SOLUTION KEY: MEAN BIT ERROR OF A FLASH THRESHOLD-COMPARISON FINGERPRINT

Question. Each bit of a fingerprint is the sign of the threshold-voltage difference D between two charge-trap cells. Over the pairs, D is Gaussian with mean zero and standard deviation σp. Enrolment records the sign of D without noise. After cycling, a reading gives D + N, where N is Gaussian with mean zero and standard deviation σn, independent of D. Find the probability P, averaged over all pairs, that the later sign differs from the enrolled one. Evaluate it for σn = 30 mV and an assumed spread σp = 120 mV.

WRONG ATTEMPT (its answer is wrong)

1. A pair with D = d > 0 flips if N < −d. A pair with D = −d flips if N > d. Both events have the probability
   p(d) = ½ erfc(d/(√2 σn)),
   where erfc(z) = (2/√π) ∫ exp(−t²) dt, taken from z to ∞.
2. The root-mean-square difference is σp, so a typical pair has d = σp.
3. Hence P = p(σp) = ½ erfc(σp/(√2 σn)).
4. With the stated values, P = 3.17 × 10⁻⁵.

THE SYMPTOM

The answer lies below a lower bound on the error. A fraction erf(σn/(√2 σp)) = 0.197 of the pairs has |D| < σn. Since p(d) falls as d grows, each of these pairs flips with a probability above p(σn) = ½ erfc(1/√2) = 0.159. The other pairs cannot contribute a negative amount. The mean error must therefore exceed the product of the two numbers, 0.0313, and the attempt's 3.17 × 10⁻⁵ does not.

THE FAULTY LINE

Line 3 is at fault. It replaces the mean of p(|D|) by p at the root-mean-square value of D. Since p is not a linear function of D², the two need not agree. Line 1 is correct and can be kept.

MENDED DERIVATION

Average line 1 over the Gaussian distribution of D:

   P = ∫ p(|d|) exp(−d²/(2σp²))/(√(2π) σp) dd, from −∞ to ∞.

To evaluate this, set x = D/σp and y = N/σn. These are independent standard Gaussian variables with the joint density exp(−(x² + y²)/2)/(2π).

For x > 0 the bit flips if σp x + σn y < 0, that is, if y < −(σp/σn) x. Write x = u sin θ and y = −u cos θ, with u > 0 and θ measured from the negative y axis. The condition becomes

   0 < θ < π/2 and tan θ < σn/σp,

which is a wedge of opening angle arctan(σn/σp).

The density does not depend on θ, and

   ∫ u exp(−u²/2)/(2π) du = 1/(2π), from 0 to ∞.

The wedge therefore has probability arctan(σn/σp)/(2π). Reversing the signs of both x and y gives an equal wedge for x < 0. Adding the two,

   P = (1/π) arctan(σn/σp).

SIZE OF THE ERROR

For σn/σp = 0.250, the mended result is P = 0.0780, against 3.17 × 10⁻⁵ from the wrong attempt. The attempt is too low by 0.0779, or by a factor of 2460.

Line 3 of the wrong attempt, which puts p(σp) in place of the mean of p(|D|), is plotted against σn together with the mended result, with σp held at 120 mV. The wrong curve lies below the mended one over the whole range shown. On the logarithmic scale the gap is widest at small σn and narrows as the noise grows.

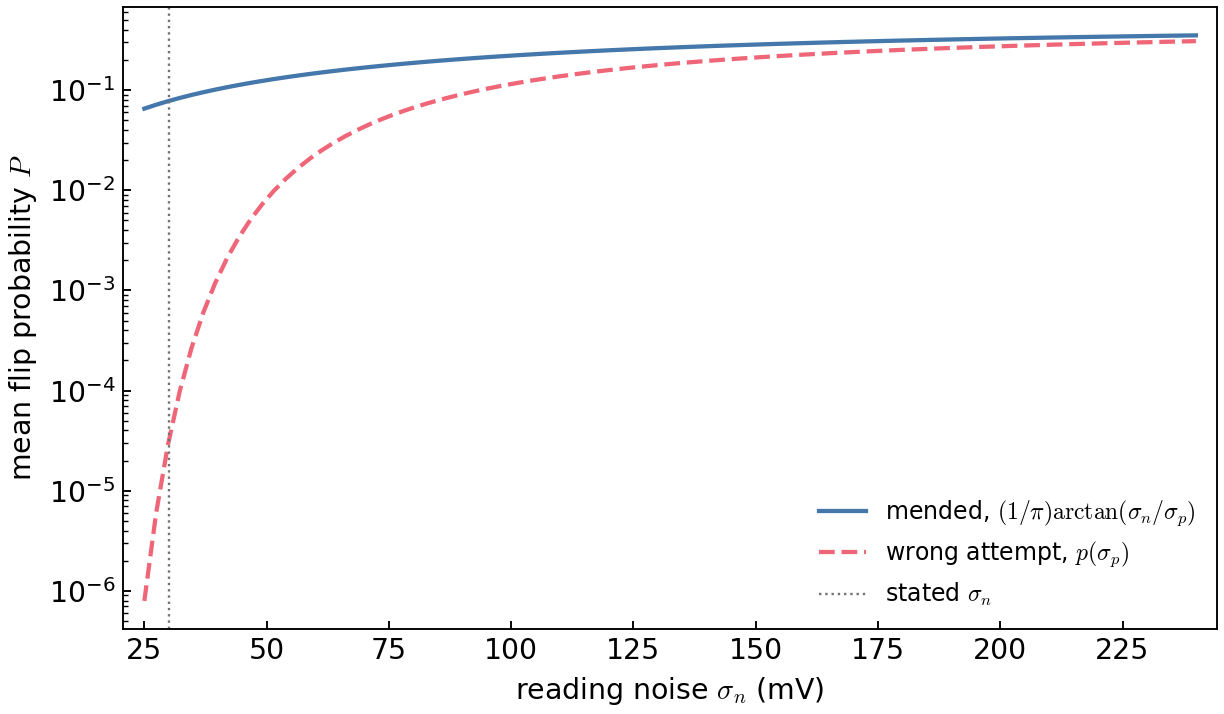

For a fingerprint of 1024 pairs, the expected number of flipped bits is the number of pairs times P. This gives 79.9 flipped bits, where the wrong attempt predicts 0.0324. These figures belong to the model with the assumed σp.